# Inverse-square chord tail of a thin film

Dear Clara,

For isotropic flux on a wide film of thickness $t$, the probability that a particle crossing the film has a chord longer than $s$ is $(t/s)^2$ for $s\ge t$. A missing cosine turns this into $t/s$. I set out the wrong version first, then its repair, and then the error for your 7 nm fully depleted silicon-on-insulator film.

## Premises and conventions

The tracks are straight and pass through the whole film. The flux is uniform in space and isotropic. Let $J$ be the number of particles per unit area perpendicular to their direction and per unit solid angle, summed over the exposure. Isotropy means that $J$ is the same for every direction.

The angle between a track and the film normal is $\theta$, with $0\le\theta<\pi/2$, and $\mu=\cos\theta$. The film is laterally infinite until I say otherwise. A track at angle $\theta$ then has the chord

$$S=\frac{t}{\mu}.$$

I treat the particles that enter through the top face. Those that enter through the bottom face have the same chord distribution by reflection symmetry.

## The wrong attempt

**The result of this section is wrong: one line contains the fault, and what is built on it fails.**

In an isotropic flux, equal solid angles carry equal $J$. The solid angle between $\mu$ and $\mu+d\mu$ is $2\pi\,d\mu$, and the hemisphere has solid angle $2\pi$. Hence the fraction of crossings in this interval is

$$p_{\text{wrong}}(\mu)\,d\mu=d\mu,\qquad 0<\mu\le1. \tag{W1}$$

A chord longer than $s$ requires $\mu<t/s$, so

$$P_{\text{wrong}}(S>s)=\int_0^{t/s}d\mu=\frac{t}{s},\qquad s\ge t. \tag{W2}$$

The corresponding density of chord lengths is $t/s^2$. The same reasoning gives $2\pi JA$ particles entering a patch of area $A$ from above.

## The symptom

Ask the wrong law for the mean chord. Chords up to a length $\Lambda$ contribute

$$\int_t^{\Lambda}s\,\frac{t}{s^2}\,ds=t\ln\frac{\Lambda}{t},$$

which grows without bound as $\Lambda\to\infty$. The wrong law therefore assigns an infinite total track length to the particles that enter a finite patch.

That total can be found without any distribution of crossing angles. Take the particles within a solid angle $d\Omega$ about one direction. A thin tube along this direction, with perpendicular cross-section $\delta$ and length $\ell$, contains $J\,d\Omega\,\delta$ tracks of length $\ell$. Its volume is $\delta\ell$, so the track length per unit volume is $J\,d\Omega$.

The tracks in this direction that enter the patch fill an oblique prism with base $A$ and height $t$. Its volume is $At$ whatever the tilt. These tracks therefore have total length $J\,d\Omega\,At$ inside the film. Integration over the downward hemisphere gives

$$\mathcal L=2\pi JAt. \tag{1}$$

This is finite. The wrong attempt, with its own count $2\pi JA$, reaches this whole budget with chords up to $\Lambda=et$, where $e$ is the base of natural logarithms. In your film that length is 19.0 nm. All longer chords then add track length for which the film has no room.

## The faulty line

The fault is in (W1). It takes the distribution of directions in the flux for the distribution of directions among particles that cross a plane.

Seen from a direction at angle $\theta$, a patch of area $A$ has the perpendicular cross-section $A\cos\theta$. The number of particles from $d\Omega$ that cross it is therefore

$$dN=JA\cos\theta\,d\Omega, \tag{2}$$

and the wrong attempt used $JA\,d\Omega$. For a small sphere the uniform distribution would be right, because a sphere shows the same cross-section to every direction. A plane patch shows less and less area as the direction becomes grazing, and grazing directions are the ones that make long chords.

## The mended derivation

First count all entries through the top patch. With $d\Omega=\sin\theta\,d\theta\,d\phi$,

$$N=JA\int_0^{2\pi}d\phi\int_0^{\pi/2}\cos\theta\sin\theta\,d\theta=\pi JA. \tag{3}$$

The number in the interval $d\mu$ is $2\pi JA\,\mu\,d\mu$. Division by $N$ gives

$$p(\mu)=2\mu,\qquad 0<\mu\le1. \tag{4}$$

The condition $S>s$ is again $\mu<t/s$. Hence

$$\boxed{P(S>s)=\int_0^{t/s}2\mu\,d\mu=\left(\frac{t}{s}\right)^2,\qquad s\ge t} \tag{5}$$

and $P(S>s)=1$ for $s<t$. One factor $t/s$ comes from the solid angle available to long chords. The other comes from the small cross-section that the film shows to those directions.

Minus the derivative of (5) is the density of chord lengths,

$$f(s)=\frac{2t^2}{s^3},\qquad s\ge t. \tag{6}$$

The mean is

$$\langle S\rangle=\int_t^\infty s\,\frac{2t^2}{s^3}\,ds=2t. \tag{7}$$

The track-length budget confirms it: (1) divided by (3) is $2\pi JAt/(\pi JA)=2t$. For your film the mean chord is 14 nm.

If you simulate the crossings, draw $u$ uniformly between 0 and 1 and set $\mu=\sqrt u$. Then $\mu<t/s$ means $u<(t/s)^2$, which reproduces (5). Setting $\mu=u$ reproduces the slip. The median angle tells the two apart: (4) gives $P(\theta>\theta_0)=\cos^2\theta_0$ and a median of $\pi/4$, while (W1) gives $\cos\theta_0$ and a median of $\pi/3$.

## The second moment and the lateral size

Chords up to $\Lambda$ contribute to the mean square

$$\int_t^\Lambda s^2\,\frac{2t^2}{s^3}\,ds=2t^2\ln\frac{\Lambda}{t}. \tag{8}$$

The second moment of the infinite film thus diverges logarithmically, although its mean is finite.

Now cut the film to a square island of side $L$, still exposed to the same flux, and consider particles that enter through a broad face. A chord $S_L$ in the island is no longer than the chord $S$ the same track would have in the infinite film. It is also no longer than the space diagonal $D=\sqrt{2L^2+t^2}$. Therefore $S_L\le\min(S,D)$, and

$$\langle S_L^2\rangle\le\int_t^D s^2f(s)\,ds+D^2P(S>D)=t^2\left(1+2\ln\frac{D}{t}\right). \tag{9}$$

The lateral size makes the second moment finite. The logarithm remains, as a lower bound shows. For $L>4t$, a quarter of the entries fall in the central square of side $L/2$, at least $L/4$ from every edge. Tracks entering there with $S\le L/4$ leave through the opposite face, so their chords are uncut. By (8) they alone give

$$\langle S_L^2\rangle\ge\frac{t^2}{2}\ln\frac{L}{4t}. \tag{10}$$

Both bounds grow as $\ln L$ at fixed $t$, and so the second moment grows logarithmically with the lateral size.

## The size of the error in your film

I use a model in which a track creates a constant number $\lambda$ of electron–hole pairs per unit length. Every pair made in the film is collected, and no pair made outside it counts. An event upsets the circuit when more than $N_c$ pairs are collected. I assume $\lambda=$ 60 pairs per nm and $N_c=$ 3000 pairs. The threshold chord is

$$s_c=\frac{N_c}{\lambda},$$

which is 50 nm. A track along the normal creates 420 pairs and stays below threshold, so upsets come from inclined tracks.

For the upset probability I keep the film laterally infinite. For the second moment I assume an island side $L=$ 1000 nm and compare the capped value $\langle\min(S,D)^2\rangle$ under both laws. The right law gives the bound (9). The wrong density $t/s^2$ gives

$$t(D-t)+D^2\,\frac{t}{D}=t(2D-t),$$

which grows linearly with $D$ at fixed $t$. Take 10000 film crossings as the exposure.

| Quantity | Wrong law | Right law |
|---|---:|---:|
| Upset probability per crossing | 0.140 | 0.0196 |
| Expected upsets in the exposure | 1400 | 196 |
| Root of the capped mean square chord, nm | 141 | 23.9 |

At a given number of crossings, the slip multiplies the predicted upsets by

$$\frac{t/s_c}{(t/s_c)^2}=\frac{s_c}{t},$$

here a factor of 7.14. The factor rises in proportion to the threshold chord, so the error is worst for the rarest events.

The plot below shows the probability of a chord longer than $s$ under both laws, for your film thickness of 7 nm and with logarithmic axes. The two lines start together at $s=t$ and move apart as $s$ grows. Their vertical separation at the marked threshold $s_c$ is the factor of 7.14.

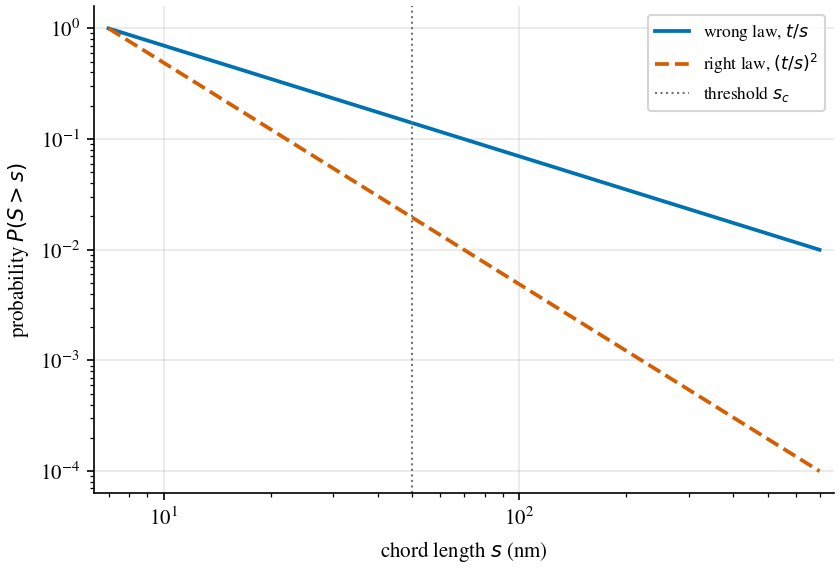

The factor changes if you start from the fluence $\Phi=4\pi J$ and compute the number of crossings as well. Counting both faces, (3) gives $2\pi J=\Phi/2$ crossings per unit area, and the upsets per unit area are

$$n=\frac{\Phi}{2}\left(\frac{t}{s_c}\right)^2. \tag{11}$$

Without the cosine, the number of crossings per unit area becomes $\Phi$ and the upsets become $\Phi t/s_c$. The slip then enters twice, and the prediction is too high by $2s_c/t$, a factor of 14.3 in this model. If a prediction in this model left out the cosine throughout, divide it by $s_c/t$ if it started from a given number of crossings, or by $2s_c/t$ if it started from the fluence. A prediction that includes the cosine needs no such division.

Yours,
Martin